## Appendix A. Brinkman permeability of a microbump gap

### Problem

Two stacked silicon memory dies are modelled as rigid, parallel, impermeable plates. Cylindrical microbumps stand in a square array and span the whole gap. Underfill enters along one edge and advances in the $x$ direction, parallel to a row of bumps.

| Quantity | Value |
|---|---|
| Bump pitch $a$ | 20 µm |
| Bump diameter $d$ | 10 µm |
| Gap height $h$ | 15 µm |
| Flow length $L$ | 10 mm |
| In-plane permeability of the bumps alone $k_b$ (assumed) | 8 µm² |
| Underfill viscosity $\mu$ (assumed) | 0.1 Pa s |
| Pressure drop from inlet to front $\Delta p$ (assumed constant) | 4 kPa |

The underfill is an incompressible Newtonian fluid in creeping flow, without body forces and without slip at the dies. The effective viscosity in the Brinkman equation equals $\mu$. Find (a) the gap-averaged permeability $k$ and (b) the filling time $t_L$.

### Solution

**(a) Permeability.** Let $u(z)$ be the superficial velocity, averaged in the plane over fluid and bumps, with $z$ measured from the midplane. The pressure depends on $x$ alone, and $G=-dp/dx$. The Brinkman equation balances the pressure gradient against plate shear and bump drag:

$$\mu\frac{d^2u}{dz^2}-\frac{\mu}{k_b}u=-G,\qquad u(\pm h/2)=0.$$

A particular solution is $k_bG/\mu$. Adding the even homogeneous solution and imposing no slip gives

$$u(z)=\frac{k_bG}{\mu}\left[1-\frac{\cosh(z/\sqrt{k_b})}{\cosh s}\right],\qquad s=\frac{h}{2\sqrt{k_b}}.$$

The gap average is

$$U=\frac1h\int_{-h/2}^{h/2}u\,dz=\frac{k_bG}{\mu}\left[1-\frac{\tanh s}{s}\right].$$

With $k$ defined by $U=kG/\mu$,

$$\boxed{k=k_b\left[1-\frac{\tanh s}{s}\right]}$$

For $s\to0$ at fixed $h$, $1-\tanh(s)/s\to s^2/3$, so $k\to h^2/12$, the permeability of the empty gap. For $s\to\infty$ at fixed $k_b$, $k\to k_b$.

These two limits of $k$ are plotted together with the full result against the gap height $h$, with $k_b$ held at 8 µm². In narrow gaps $k$ follows $h^2/12$, and in wide gaps it levels off towards $k_b$. It stays below both limiting forms throughout and passes from one to the other around their crossing at $h=\sqrt{12k_b}=9.80$ µm.

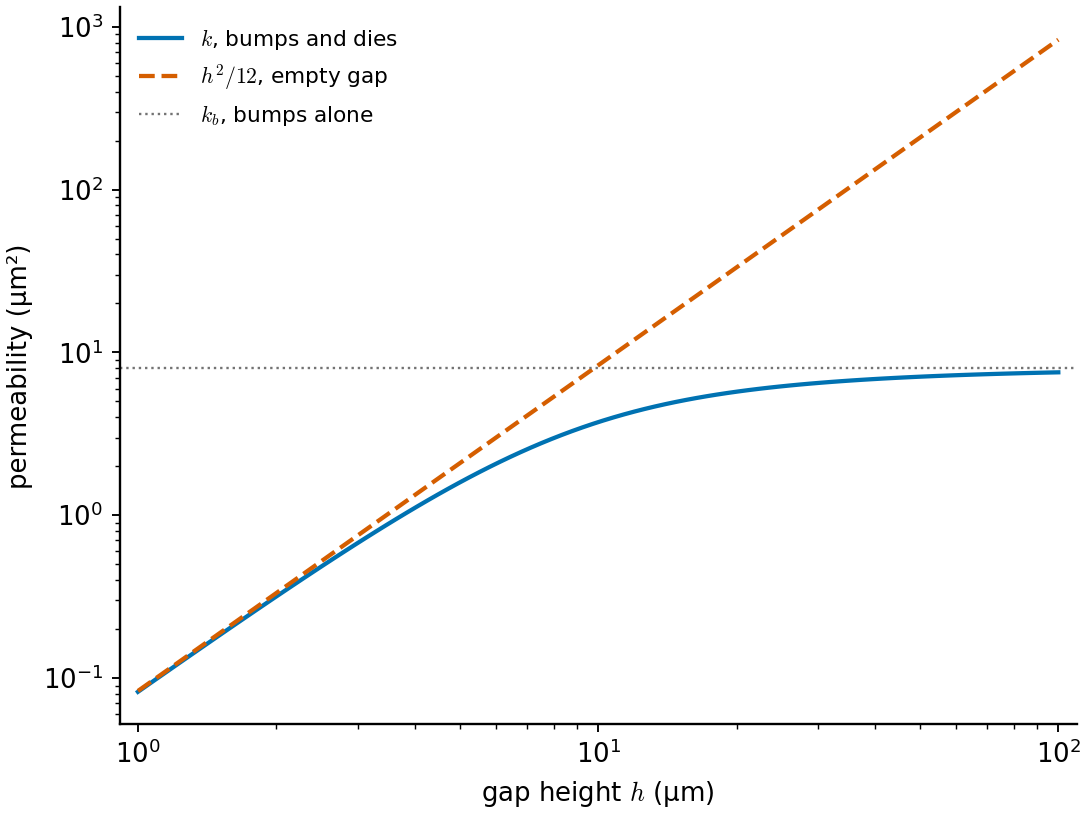

The data give

$$s=\frac{15\ \text{µm}}{2\sqrt{8\ \text{µm}^2}}=2.65,$$

$$k=(8\ \text{µm}^2)\left[1-\frac{\tanh(2.65)}{2.65}\right]=5.01\ \text{µm}^2.$$

This lies below both $k_b$ and $h^2/12=18.8$ µm².

**(b) Filling time.** One bump occupies the area $\pi d^2/4$ in each cell of area $a^2$, so the fluid fraction is

$$\varepsilon=1-\frac{\pi d^2}{4a^2}=1-\frac{\pi(10\ \text{µm})^2}{4(20\ \text{µm})^2}=0.804.$$

Take a straight front at $x_f(t)$, complete filling behind it and quasi-steady flow. Incompressibility makes $U$ uniform along the wetted length, hence $G=\Delta p/x_f$. The front moves at the mean fluid velocity $U/\varepsilon$:

$$\varepsilon\frac{dx_f}{dt}=\frac{k\,\Delta p}{\mu x_f}.$$

Integration from $x_f=0$ at $t=0$ to $x_f=L$ yields

$$t_L=\frac{\varepsilon\mu L^2}{2k\,\Delta p}.$$

The units are $\text{Pa s}\cdot\text{m}^2/(\text{m}^2\cdot\text{Pa})=\text{s}$. Numerically,

$$t_L=\frac{0.804\,(0.1\ \text{Pa s})(10\ \text{mm})^2}{2(5.01\ \text{µm}^2)(4\ \text{kPa})}=200\ \text{s}.$$

Replacing $k$ by $k_b$ would give 126 s. In this model, drag at the two dies therefore lengthens filling by the factor $k_b/k=1.60$.